Traces of powers of a spin component and the Brillouin function

1. Premises and conventions

Spin operators are dimensionless: the angular momentum is ħ times the operator. As subscripts, x, y, z label Cartesian axes, and i, j run over them. As arguments, x and y are real numbers.

(A1) The components S_x, S_y, S_z are Hermitian and obey

[S_x, S_y] = iS_z,  [S_y, S_z] = iS_x,  [S_z, S_x] = iS_y.  (1)

(A2) They act on one irreducible multiplet with quantum number S = 1/2, 1, 3/2, … By the ladder theorem of angular momentum, this space has an orthonormal basis |m⟩ with

S_z|m⟩ = m|m⟩,  m = −S, −S+1, …, S,

each m occurring once, and on the whole space

S_x² + S_y² + S_z² = S(S+1)·1.  (2)

Abbreviations:

n = 2S+1,  X = S(S+1),  so that n² = 4X + 1.  (3)

The dimension of the space is n. The trace is tr A = Σ_m ⟨m|A|m⟩. It is linear and cyclic, tr(AB) = tr(BA). Hence a commutator has zero trace, and tr(UAU†) = tr A for unitary U.

Write t_k = tr S_z^k for k = 0, 1, 2, …, with t_0 = tr 1 = n.

2. The generating function

Define Z(x) = tr exp(xS_z). The operator exp(xS_z) is diagonal in the basis |m⟩, with eigenvalues e^(mx), so

Z(x) = Σ_m e^(mx).  (4)

Put m = −S + r with r = 0, 1, …, n−1. For x ≠ 0 the sum is a finite geometric series of ratio e^x ≠ 1:

Z(x) = e^(−Sx) Σ_r e^(rx) = e^(−Sx) (e^(nx) − 1)/(e^x − 1).

Take half of the exponent out of the numerator and out of the denominator:

e^(nx) − 1 = 2 e^(nx/2) sinh(nx/2),
e^x − 1 = 2 e^(x/2) sinh(x/2).

The exponentials left over combine to e^((−S + n/2 − 1/2)x). This equals 1, because n − 1 = 2S. Therefore

Z(x) = tr exp(xS_z) = sinh((2S+1)x/2)/sinh(x/2).  (5)

At x = 0 the right side is read as its limit n, which is the value of (4).

The sum (4) has finitely many terms, so each exponential may be expanded and the powers of x collected:

Z(x) = Σ_k t_k x^k/k!,  k = 0, 1, 2, …  (6)

Thus t_k is the k-th derivative of Z at x = 0.

The set of values m is unchanged by m → −m. Hence Z(−x) = Z(x), and every odd trace vanishes:

t_1 = t_3 = t_5 = … = 0.  (7)

3. The even traces

To avoid dividing two series, write (5) as

Z(x) sinh(x/2) = sinh(nx/2).

Insert (6), (7) and the series sinh u = Σ_q u^(2q+1)/(2q+1)!, q ≥ 0. On the left, the power x^(2p+1) arises from the term x^(2k) of Z and the term q = p − k of the sinh. Equating coefficients gives

Σ_(k=0…p) t_(2k) / [(2k)! (2p−2k+1)! 2^(2p−2k+1)] = n^(2p+1) / [(2p+1)! 2^(2p+1)].

Multiply by (2p+1)! 2^(2p+1). With the binomial coefficient binom(a, b) = a!/(b!(a−b)!),

Σ_(k=0…p) binom(2p+1, 2k) 4^k t_(2k) = n^(2p+1).  (8)

The highest trace t_(2p) has the coefficient (2p+1)4^p, which is not zero. So (8) fixes the even traces one after another.

Order p = 0. The relation reads t_0 = n.

Order p = 1. The relation reads t_0 + 12 t_2 = n³. By (3), 12 t_2 = n(n² − 1) = 4nX. Hence

tr S_z² = nX/3 = S(S+1)(2S+1)/3.  (9)

Order p = 2. The relation reads t_0 + 40 t_2 + 80 t_4 = n⁵. By (3), n⁴ − 1 = 16X² + 8X. With (9),

80 t_4 = n(16X² + 8X − 40X/3) = (16/3) nX(3X − 1).

Hence

tr S_z⁴ = nX(3X − 1)/15 = S(S+1)(2S+1)(3S² + 3S − 1)/15.  (10)

Order p = 3. The relation reads t_0 + 84 t_2 + 560 t_4 + 448 t_6 = n⁷. By (3), n⁶ − 1 = 64X³ + 48X² + 12X. With (9) and (10),

448 t_6 = n(64X³ + 48X² + 12X − 28X − 112X² + 112X/3) = (64/3) nX(3X² − 3X + 1).

Hence

tr S_z⁶ = nX(3X² − 3X + 1)/21.  (11)

For S = 1/2, n = 2 and X = 3/4, and (9)–(11) give 1/2, 1/8 and 1/32. These are the direct sums 2·(1/2)^(2k) over m = ±1/2. For S = 1, n = 3 and X = 2, and all three formulas give 2, the direct sum over m = −1, 0, 1.

4. Traces of two components

By (1) each component is a commutator divided by i, so

tr S_i = 0.  (12)

For any three operators, cyclicity gives tr(BAC) = tr(ACB), and therefore

tr([A, B]C) = tr(A[B, C]).  (13)

Different components. Use iS_y = [S_z, S_x] and then (13):

i tr(S_x S_y) = tr(S_x[S_z, S_x]) = tr([S_x, S_z]S_x).

By cyclicity the last expression is tr(S_x[S_x, S_z]), which is minus the middle one. A number equal to its own negative is zero, so tr(S_x S_y) = 0. The relations (1) keep their form under x → y → z → x, so tr(S_y S_z) and tr(S_z S_x) vanish too. Cyclicity covers the reversed orders.

Equal components. Use iS_z = [S_x, S_y], then (13), then [S_y, S_z] = iS_x:

i tr S_z² = tr([S_x, S_y]S_z) = tr(S_x[S_y, S_z]) = i tr S_x².

The cyclic relabelling gives tr S_x² = tr S_y² in the same way. Together,

tr(S_i S_j) = δ_ij tr S_z² = δ_ij S(S+1)(2S+1)/3.  (14)

The trace of (2) says that the three equal diagonal traces add up to nX. Each is therefore nX/3, which proves (9) a second time, without the series.

5. A component along any axis

Define the rotated operators

A(θ) = exp(−iθS_y) S_z exp(iθS_y),
D(θ) = exp(−iθS_y) S_x exp(iθS_y).

Differentiation with respect to θ replaces the middle operator by −i times its commutator with S_y, taken with S_y first. By (1), −i[S_y, S_z] = S_x and −i[S_y, S_x] = −S_z. So

dA/dθ = D,  dD/dθ = −A,  A(0) = S_z,  D(0) = S_x.

This linear system has the unique solution

A(θ) = S_z cos θ + S_x sin θ,  D(θ) = S_x cos θ − S_z sin θ.

The same argument for a rotation about z gives

exp(−iφS_z) S_x exp(iφS_z) = S_x cos φ + S_y sin φ,

while S_z is left unchanged. Let e be the unit vector (sin θ cos φ, sin θ sin φ, cos θ), and S_e = Σ_i e_i S_i. With the unitary operator U = exp(−iφS_z) exp(−iθS_y), the two rotations combine to

U S_z U† = S_e.  (15)

Then U S_z^k U† = S_e^k, and the trace is unchanged by U. So (5), (7) and (9)–(11) hold for the component along any axis.

6. A spin in a magnetic field

Three physical premises are added. Units are SI; μ_B > 0 is the Bohr magneton, k_B the Boltzmann constant and μ₀ the vacuum permeability.

(P1) Each ion carries one multiplet of spin S, with magnetic moment μ_i = −gμ_B S_i. The factor g is a positive constant, the same in all directions.

(P2) The Hamiltonian of an ion is its Zeeman energy in a uniform, static applied field with components B_i. There is no zero-field splitting and no interaction between ions.

(P3) The ions sit on fixed sites, N per unit volume, in canonical equilibrium at a temperature T > 0.

By (P2) the total Hamiltonian is a sum of one-ion terms. The canonical density operator is then a product of identical one-ion factors, and the magnetization is M_i = N⟨μ_i⟩.

By (15) the z axis may be put along the field, of magnitude B. Then

H = −Σ_i μ_i B_i = gμ_B B S_z.

The level m has the energy gμ_B B m, so for B > 0 the lowest level is m = −S. Define the ratio of level spacing to thermal energy,

x = gμ_B B/(k_B T).  (16)

The one-ion partition function is tr exp(−xS_z) = Z(−x) = Z(x). It is the generating function (5). The probability of the level m is

w_m = e^(−mx)/Z(x).

Differentiating Z(x) = Σ_m e^(−mx) gives Z′(x) = −Σ_m m e^(−mx). Hence ⟨S_z⟩ = −Z′/Z. The minus sign cancels the one in (P1):

⟨μ_z⟩ = gμ_B f(x),  where f(x) = d ln Z/dx.  (17)

For x > 0, (5) gives ln Z = ln sinh(nx/2) − ln sinh(x/2). The derivative of ln sinh u is coth u, so

f(x) = (n/2) coth(nx/2) − (1/2) coth(x/2).  (18)

Now put y = Sx = gμ_B S B/(k_B T) and define the Brillouin function by B_S(y) = f(y/S)/S. Then

B_S(y) = [(2S+1)/(2S)] coth[(2S+1)y/(2S)] − [1/(2S)] coth[y/(2S)],  (19)

M_z = N gμ_B S B_S(y).  (20)

The transverse moments vanish. The density operator ρ = exp(−xS_z)/Z commutes with S_z, so (13) gives i tr(ρS_x) = tr(ρ[S_y, S_z]) = −tr([ρ, S_z]S_y) = 0. The same step applies to S_y.

Equations (19) and (20) hold at every field and every T > 0 under (A1), (A2) and (P1)–(P3). The field and the temperature enter through the ratio B/T.

7. Shape and limits of the Brillouin function

Symmetry. Z is even and positive, so f and B_S are odd and vanish at the origin.

Slope. Differentiating f = Z′/Z gives

f′(x) = Z″/Z − (Z′/Z)² = ⟨S_z²⟩ − ⟨S_z⟩².

This is the variance of m. It is positive at finite x, because there are at least two levels and each has w_m > 0. So B_S increases strictly.

Saturation. Insert coth(u/2) = 1 + 2/(e^u − 1) in (18). The constant terms give (n − 1)/2 = S, and

f(x) = S − 1/(e^x − 1) + n/(e^(nx) − 1).  (21)

Both fractions tend to zero as x → ∞. Thus B_S → 1, and the moment per ion tends to gμ_B S, the moment of the level m = −S. Since n ≥ 2, (21) also gives e^x (S − f) → 1: the deficit decays as e^(−x), the Boltzmann factor of the first excited level.

Spin one-half. For S = 1/2, (19) reads 2 coth 2y − coth y. The identity 2 coth 2y = coth y + tanh y reduces it to

B_(1/2)(y) = tanh y.

Large spin. Let S → ∞ at fixed y > 0. Then (2S+1)/(2S) → 1. With u = y/(2S), the second term of (19) is (u coth u)/y, and u coth u → 1 as u → 0. So

B_S(y) → coth y − 1/y,

which is the Langevin function.

8. Weak field and the Curie law

Insert (7), (9) and (10) in (6):

Z(x)/n = 1 + X x²/6 + X(3X − 1) x⁴/360 + O(x⁶).

Use ln(1 + v) = v − v²/2 + O(v³). The coefficient of x⁴ in the logarithm is

X(3X − 1)/360 − X²/72 = −X(2X + 1)/360.

So

ln Z = ln n + X x²/6 − X(2X + 1) x⁴/360 + O(x⁶).

Differentiate:

f(x) = X x/3 − X(2X + 1) x³/90 + O(x⁵).  (22)

In the variable y = Sx, after division by S,

B_S(y) = (S+1) y/(3S) − (S+1)(2S² + 2S + 1) y³/(90S³) + O(y⁵).

Define the susceptibility tensor by χ_ij = μ₀ ∂M_i/∂B_j at zero field. For a field in any direction, expand the density operator to first order. By (12) the partition function has no first-order term, so

ρ = (1/n)[1 − (gμ_B/(k_B T)) Σ_j B_j S_j] + O(B²).

Form ⟨μ_i⟩ = −gμ_B tr(ρS_i). The zero-order term vanishes by (12), and the first-order term is a trace of two components:

⟨μ_i⟩ = [g²μ_B²/(n k_B T)] Σ_j tr(S_i S_j) B_j + O(B²).

By (14), tr(S_i S_j)/n = δ_ij X/3. The susceptibility is therefore isotropic and obeys the Curie law:

χ_ij = δ_ij C/T,  C = μ₀ N g²μ_B² S(S+1)/(3k_B).  (23)

The linear term of (22), inserted in (17), gives the same C. The factor S(S+1)/3 is tr S_z²/tr 1, the mean of m² over equally occupied levels.

Define the effective moment μ_eff = gμ_B √(S(S+1)). By (2), its square is the eigenvalue of μ_x² + μ_y² + μ_z², and C = μ₀ N μ_eff²/(3k_B). It exceeds the saturation moment gμ_B S by the factor √((S+1)/S).

9. A bound on the departure from the linear law

Use the partial-fraction expansion, valid for real u ≠ 0,

coth u = 1/u + Σ_(k≥1) 2u/(u² + π²k²).

With a_k = 2πk/n, the two terms of (18) become

(n/2) coth(nx/2) = 1/x + Σ_(k≥1) 2x/(x² + a_k²),
(1/2) coth(x/2) = 1/x + Σ_(l≥1) 2x/(x² + 4π²l²).

Both series converge absolutely. In the difference the terms 1/x cancel, and the term l of the second series cancels the term k = nl of the first. Let Σ′ run over the positive integers k that are not multiples of n. Then

f(x) = Σ′ 2x/(x² + a_k²).  (24)

For x > 0 each term falls short of its linear part by

2x/a_k² − 2x/(x² + a_k²) = 2x³/[a_k²(x² + a_k²)],

which lies strictly between 0 and 2x³/a_k⁴. Euler's sums Σ 1/k² = π²/6 and Σ 1/k⁴ = π⁴/90, with the multiples of n removed, give

Σ′ 2/a_k² = 2(n/2π)² (π²/6)(1 − 1/n²) = (n² − 1)/12 = X/3,
Σ′ 2/a_k⁴ = 2(n/2π)⁴ (π⁴/90)(1 − 1/n⁴) = (n⁴ − 1)/720 = X(2X + 1)/90.

Summing the inequality over k therefore yields

0 < X x/3 − f(x) < X(2X + 1) x³/90  for every x > 0.

Define the relative shortfall of the moment from the Curie line, δ = 1 − f(x)/(Xx/3). Division by Xx/3 gives

0 < δ < (2X + 1) x²/30.  (25)

The Curie line thus lies above the true moment at every positive field. By (16) and (25), δ is below a chosen tolerance ε whenever 0 < B ≤ B_ε, where

B_ε = [k_B T/(gμ_B)] √(30ε/(2X + 1)).  (26)

10. Numerical illustration: Gd³⁺ in gadolinium sulfate octahydrate

Model the salt Gd₂(SO₄)₃·8H₂O as two Gd³⁺ ions of spin S = 7/2 per formula unit. Assume (P1)–(P3), with an assumed g = 2, and assign no magnetic response to the sulfate and the water. The magnetic values below are those of this model.

Traces. Here n = 8 and X = 15.75. Equations (9)–(11) give

tr S_z² = 42,  tr S_z⁴ = 388.5,  tr S_z⁶ = 4187.625.

They equal the direct sums over m = ±1/2, ±3/2, ±5/2, ±7/2. The mean of m² at zero field is X/3 = 5.25.

Moments. The saturation moment is gSμ_B = 7 μ_B per ion, and the effective moment is μ_eff = 7.94 μ_B.

Curie constant. Replacing N in (23) by the Avogadro constant gives the SI value per mole of Gd³⁺ ions,

C_mol = 9.90 × 10⁻⁵ m³ K/mol.

Take as given the atomic masses 157.25 amu for gadolinium, 32.06 amu for sulfur, 15.999 amu for oxygen and 1.008 amu for hydrogen. A formula unit holds 2, 3, 20 and 16 of these atoms and has the mass m_f = 746.79 amu. Replacing N by 2/m_f gives the values per unit mass of salt: a Curie constant of 2.65 × 10⁻⁴ m³ K/kg and a saturation magnetization of 105 A m²/kg.

Magnetization curve. For S = 7/2, (19) is

B_(7/2)(y) = (8/7) coth(8y/7) − (1/7) coth(y/7),  y = 7x/2.

At T = 2 K the molar susceptibility is C_mol/T = 4.95 × 10⁻⁵ m³/mol. The table lists x from (16), the moment per ion g f(x) from (17) and (18), and the Curie line gXx/3, both in units of μ_B.

B (T) | x | B_(7/2)(y) | moment (μ_B) | Curie line (μ_B)
0.1 | 0.0672 | 0.100 | 0.702 | 0.705
0.5 | 0.336 | 0.451 | 3.158 | 3.526
1 | 0.672 | 0.712 | 4.986 | 7.053
2 | 1.34 | 0.899 | 6.294 | 14.106
5 | 3.36 | 0.990 | 6.928 | 35.265

For the tolerance ε = 0.01, (26) gives B_ε = 0.143 T. At that field (18) yields δ = 0.00986, below ε as (25) requires. At 5 T the lowest level, m = −7/2, holds the fraction 0.965 of the ions, and the magnetization is 99.0 % of its saturation value.

Where does the Curie law give way to saturation? The figure shows the moment per ion g f(x) and the Curie line against the field on logarithmic axes, for S = 7/2, g = 2 and T = 2 K. Up to B_ε = 0.143 T the two differ by less than 1 %; the moment then falls increasingly below the line and bends over toward 7 μ_B around 1.0 T, where the Curie line crosses the saturation value.

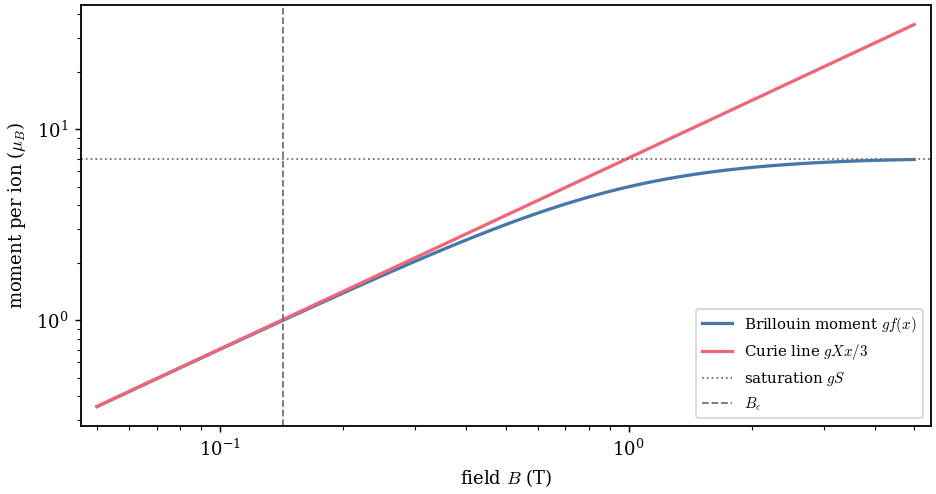

